\section*{Poisson statistics of photons from a classical current}

\subsection*{1. Premises and conventions}

SI units; $e>0$; the electron has charge $-e$. Coulomb gauge, interaction picture, initial state of the radiation field: vacuum $|0\rangle$. The premises are:

\begin{itemize}
\item The current $\mathbf j(\mathbf x,t)$ is a prescribed real function. Photon emission does not act back on it.
\item One electron moves with velocity $\mathbf v=c\boldsymbol\beta$ for $t<0$ and $\mathbf v'=c\boldsymbol\beta'$ for $t>0$, with $|\boldsymbol\beta|=|\boldsymbol\beta'|=\beta<1$. The angle between the velocities is $\theta$, with $0<\theta\le\pi$. The scattering centre stays at rest and carries no current.
\item The field modes are those of free space. Photons are counted in the band $\omega_{\min}\le\omega\le\omega_{\max}$, with $\omega_{\min}>0$.
\end{itemize}

All probabilities below are conditional on the deflection $\theta$ having taken place. ``Strictly elastic'' means that no photon is emitted into the band.

In a periodic cube of volume $V$, a mode $m=(\mathbf k,\lambda)$ has frequency $\omega=c|\mathbf k|$, direction $\hat{\mathbf k}$ and a real polarisation vector $\boldsymbol\epsilon_m\perp\mathbf k$. The vector potential is
\begin{equation}
\mathbf A(\mathbf x,t)=\sum_m g_m\boldsymbol\epsilon_m\left(a_m e^{i\mathbf k\cdot\mathbf x-i\omega t}+a_m^\dagger e^{-i\mathbf k\cdot\mathbf x+i\omega t}\right),\qquad g_m=\sqrt{\frac{\hbar}{2\varepsilon_0\omega V}},
\end{equation}
with $[a_m,a_{m'}^\dagger]=\delta_{mm'}$. The Coulomb energy of prescribed charges is a number, so it changes the phase of the state and no probability. The remaining interaction is $H_I=-\int d^3x\,\mathbf j\cdot\mathbf A$.

\subsection*{2. The current creates a coherent state}

Define
\begin{equation}
\mathbf j(\mathbf k,t)=\int d^3x\,e^{-i\mathbf k\cdot\mathbf x}\,\mathbf j(\mathbf x,t),\qquad
f_m(t)=\frac{g_m}{\hbar}\,\boldsymbol\epsilon_m\cdot\mathbf j(\mathbf k,t)\,e^{i\omega t}.
\end{equation}
Since $\mathbf j(\mathbf x,t)$ is real,
\begin{equation}
H_I=-\hbar\sum_m\left(f_m a_m^\dagger+f_m^*a_m\right),\qquad
\frac{d}{dt}|\psi\rangle=i\sum_m\left(f_m a_m^\dagger+f_m^*a_m\right)|\psi\rangle .
\label{eq:schr}
\end{equation}
Modes outside the band factor out, because $H_I$ is a sum over modes. For the finite set of modes in the band, try
\begin{equation}
|\psi(t)\rangle=C(t)\exp\Big(\sum_m z_m(t)a_m^\dagger\Big)|0\rangle .
\end{equation}
The commutator gives $a_m|\psi\rangle=z_m|\psi\rangle$. Insert this in \eqref{eq:schr} and compare the terms with and without $a_m^\dagger$:
\begin{equation}
\dot z_m=if_m,\qquad \frac{\dot C}{C}=i\sum_m f_m^*z_m=-\sum_m\dot z_m^*z_m .
\end{equation}
The ansatz therefore solves the equation, with $z_m=0$ and $C=1$ initially. Adding the complex conjugate of the second relation gives
\begin{equation}
\frac{d}{dt}\ln|C|^2=-\sum_m\frac{d}{dt}|z_m|^2
\quad\Longrightarrow\quad |C|^2=\exp\Big(-\sum_m|z_m|^2\Big).
\end{equation}
The final state is a product of coherent states with amplitudes
\begin{equation}
z_m=i\int_{-\infty}^{\infty}f_m(t)\,dt .
\label{eq:z}
\end{equation}

\subsection*{3. Photon counting}

Expanding the exponential, and using $\langle n|(a^\dagger)^n|0\rangle=\sqrt{n!}$, gives the joint probability
\begin{equation}
P(\{n_m\})=\prod_m e^{-|z_m|^2}\frac{|z_m|^{2n_m}}{n_m!}.
\end{equation}
The modes are independent. Sum over all sets with $\sum_m n_m=n$ by the multinomial theorem:
\begin{equation}
P(n)=\frac{N^n}{n!}e^{-N},\qquad N=\sum_m|z_m|^2 .
\label{eq:poisson}
\end{equation}
Since $\langle a_m^\dagger a_m\rangle=|z_m|^2$, $N$ is the mean photon number.

\subsection*{4. Amplitude for a sudden deflection}

Place the deflection at the origin. Then $\mathbf j(\mathbf k,t)=-e\,\mathbf v(t)e^{-i\mathbf k\cdot\mathbf r(t)}$, where $\mathbf r=\mathbf vt$ before and $\mathbf r=\mathbf v't$ after it. Switch the coupling on and off with a factor $e^{-\eta|t|}$, and let $\eta\to0^+$ after integrating. With $a=\omega-\mathbf k\cdot\mathbf v$ and $a'=\omega-\mathbf k\cdot\mathbf v'$,
\begin{equation}
\int_{-\infty}^0e^{(ia+\eta)t}dt=\frac1{\eta+ia}\to\frac1{ia},\qquad
\int_0^{\infty}e^{(ia'-\eta)t}dt=\frac1{\eta-ia'}\to-\frac1{ia'} .
\end{equation}
Both limits exist, since $a,a'\ge\omega(1-\beta)>0$. Equation \eqref{eq:z} becomes
\begin{equation}
z_m=\frac{e c\,g_m}{\hbar\omega}\,\boldsymbol\epsilon_m\cdot\mathbf K,\qquad
\mathbf K=\frac{\boldsymbol\beta'}{D'}-\frac{\boldsymbol\beta}{D},
\end{equation}
where $D=1-\hat{\mathbf k}\cdot\boldsymbol\beta$ and $D'=1-\hat{\mathbf k}\cdot\boldsymbol\beta'$. An undeflected electron has $\mathbf K=0$ and leaves the vacuum empty.

\subsection*{5. The logarithm}

The two polarisations give $\sum_\lambda(\boldsymbol\epsilon\cdot\mathbf K)^2=K^2-(\hat{\mathbf k}\cdot\mathbf K)^2$. For $V\to\infty$ the mode sum becomes
\begin{equation}
\sum_{\mathbf k}\to\frac{V}{(2\pi)^3c^3}\int\omega^2\,d\omega\,d\Omega .
\end{equation}
The factor $V$ cancels against $g_m^2$. Of the powers of $\omega$, $\omega^2$ from the mode density and $\omega^{-3}$ from $|z_m|^2$ leave $1/\omega$, while $\mathbf K$ depends on direction alone. Hence
\begin{equation}
N=A\int_{\omega_{\min}}^{\omega_{\max}}\frac{d\omega}{\omega}=A\ln\frac{\omega_{\max}}{\omega_{\min}},\qquad
A=\frac{\alpha}{4\pi^2}\int d\Omega\left[K^2-(\hat{\mathbf k}\cdot\mathbf K)^2\right],
\label{eq:N}
\end{equation}
with $\alpha=e^2/(4\pi\varepsilon_0\hbar c)$.

\subsection*{6. The coefficient $A$}

From $\hat{\mathbf k}\cdot\boldsymbol\beta/D=1/D-1$ follows $\hat{\mathbf k}\cdot\mathbf K=1/D'-1/D$. The bracket in \eqref{eq:N} is then
\begin{equation}
K^2-(\hat{\mathbf k}\cdot\mathbf K)^2=\frac{2(1-\boldsymbol\beta\cdot\boldsymbol\beta')}{DD'}-\frac{1-\beta^2}{D^2}-\frac{1-\beta^2}{D'^2}.
\label{eq:bracket}
\end{equation}
For a constant vector $\mathbf b$ with $|\mathbf b|<1$,
\begin{equation}
\int\frac{d\Omega}{(1-\hat{\mathbf k}\cdot\mathbf b)^2}=2\pi\int_{-1}^1\frac{du}{(1-|\mathbf b|u)^2}=\frac{4\pi}{1-|\mathbf b|^2}.
\label{eq:ang}
\end{equation}
Each of the last two terms of \eqref{eq:bracket} therefore integrates to $-4\pi$. For the first, use
\begin{equation}
\frac1{DD'}=\int_0^1\frac{dx}{[xD+(1-x)D']^2}.
\end{equation}
The denominator has the form in \eqref{eq:ang} with $\mathbf b=x\boldsymbol\beta+(1-x)\boldsymbol\beta'$, and
\begin{equation}
|\mathbf b|^2=\beta^2\left[1-4x(1-x)\sin^2(\theta/2)\right]<1 .
\end{equation}
Let $\gamma=(1-\beta^2)^{-1/2}$ and define $\chi>0$ by
\begin{equation}
\sinh\chi=\gamma\beta\sin(\theta/2).
\label{eq:chi}
\end{equation}
Then $1-|\mathbf b|^2=\gamma^{-2}[1+4x(1-x)\sinh^2\chi]$. With $x=\tfrac12+u$,
\begin{equation}
\int\frac{d\Omega}{DD'}=4\pi\gamma^2\int_{-1/2}^{1/2}\frac{du}{\cosh^2\chi-4u^2\sinh^2\chi}
=4\pi\gamma^2\,\frac{\chi}{\sinh\chi\cosh\chi}=4\pi\gamma^2\,\frac{2\chi}{\sinh2\chi}.
\end{equation}
Further, $1-\boldsymbol\beta\cdot\boldsymbol\beta'=\gamma^{-2}(1+2\sinh^2\chi)=\gamma^{-2}\cosh2\chi$. Collecting the terms,
\begin{equation}
A=\frac{2\alpha}{\pi}\left(2\chi\coth2\chi-1\right).
\label{eq:A}
\end{equation}
Since $\tanh y<y$ for $y>0$, $A>0$ for every deflection considered here. For $\chi\to0$ the bracket tends to $4\chi^2/3$. At low speed $\chi\to\beta\sin(\theta/2)$, so
\begin{equation}
A\to\frac{2\alpha}{3\pi}\,\frac{|\mathbf v'-\mathbf v|^2}{c^2}.
\end{equation}

\subsection*{7. Infrared limit}

Equations \eqref{eq:poisson} and \eqref{eq:N} give the strictly elastic probability
\begin{equation}
P(0)=e^{-N}=\left(\frac{\omega_{\min}}{\omega_{\max}}\right)^A\to0\qquad(\omega_{\min}\to0).
\end{equation}
In the same limit $N\to\infty$, so $P(n)\to0$ for every fixed $n$. The mean radiated energy weights each photon with $\hbar\omega$:
\begin{equation}
\langle E\rangle=\sum_m\hbar\omega|z_m|^2=A\int_{\omega_{\min}}^{\omega_{\max}}\hbar\,d\omega
=A\hbar(\omega_{\max}-\omega_{\min})\to A\hbar\omega_{\max}.
\label{eq:E}
\end{equation}
It stays finite: the number of soft photons diverges, but the energy they carry does not.

Now let a detector register photons above $\omega_r$, with $\omega_{\min}<\omega_r<\omega_{\max}$. Independence of the modes gives the probability of no registered photon,
\begin{equation}
P_r=\exp\left(-A\int_{\omega_r}^{\omega_{\max}}\frac{d\omega}{\omega}\right)=\left(\frac{\omega_r}{\omega_{\max}}\right)^A .
\end{equation}
This contains no $\omega_{\min}$. It includes all events with any number of photons below $\omega_r$, and it remains positive as $\omega_{\min}\to0$.

\subsection*{8. Illustration: a microscope electron in silicon}

An electron of kinetic energy 200 keV is deflected once, by 90$^\circ$, at an atom in silicon. The model keeps the premises of section 1: a sudden turn, a centre at rest and free-space modes in place of the dielectric response of the crystal. The numbers are those of this model. The band runs from $\nu_{\min}=\omega_{\min}/2\pi=$ 1 MHz to $\hbar\omega_{\max}=$ 1 keV.

\begin{itemize}
\item Kinematics: $\gamma=1+T/(m_ec^2)=$ 1.391 and $\beta=$ 0.6953, where $T$ is the kinetic energy. Equation \eqref{eq:chi} gives $\chi=$ 0.6396.
\item Coefficient, from \eqref{eq:A}: $A=$ 0.229\,\%.
\item Logarithm: $\ln(\omega_{\max}/\omega_{\min})=$ 26.2.
\item Mean photon number: $N=$ 0.0601.
\item Probabilities: $P(0)=$ 0.9416 and $P(1)=Ne^{-N}=$ 0.0566.
\item Mean radiated energy: $\langle E\rangle=$ 2.29 eV.
\end{itemize}

Lower the edge of the band to 1 Hz. The mean number rises to 0.0918 and the elastic probability falls to 0.9123, while the mean energy grows by 9.49 peV. For $P(0)$ to reach one half, the band must span $\ln2/(A\ln10)=$ 131 decades of frequency.

A detector with threshold $\hbar\omega_r=$ 1 eV registers no photon with probability $P_r=$ 0.9843, for either lower edge and in the limit $\omega_{\min}\to0$.

The lower band edge $\nu_{\min}$ is varied in the figure, which shows $P(0)$ and $P_r$ for the same electron of 200 keV deflected by 90$^\circ$, with $\hbar\omega_{\max}=$ 1 keV and $\hbar\omega_r=$ 1 eV held fixed. As the edge is lowered, $P(0)$ keeps falling, by nearly the same amount in each decade, while $P_r$ does not change. The two probabilities meet at the right, where the band edge reaches the detector threshold.

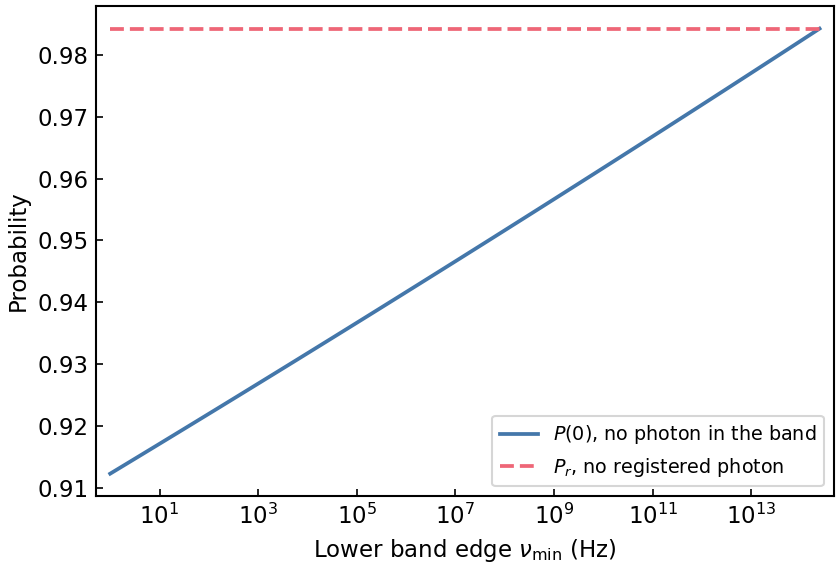

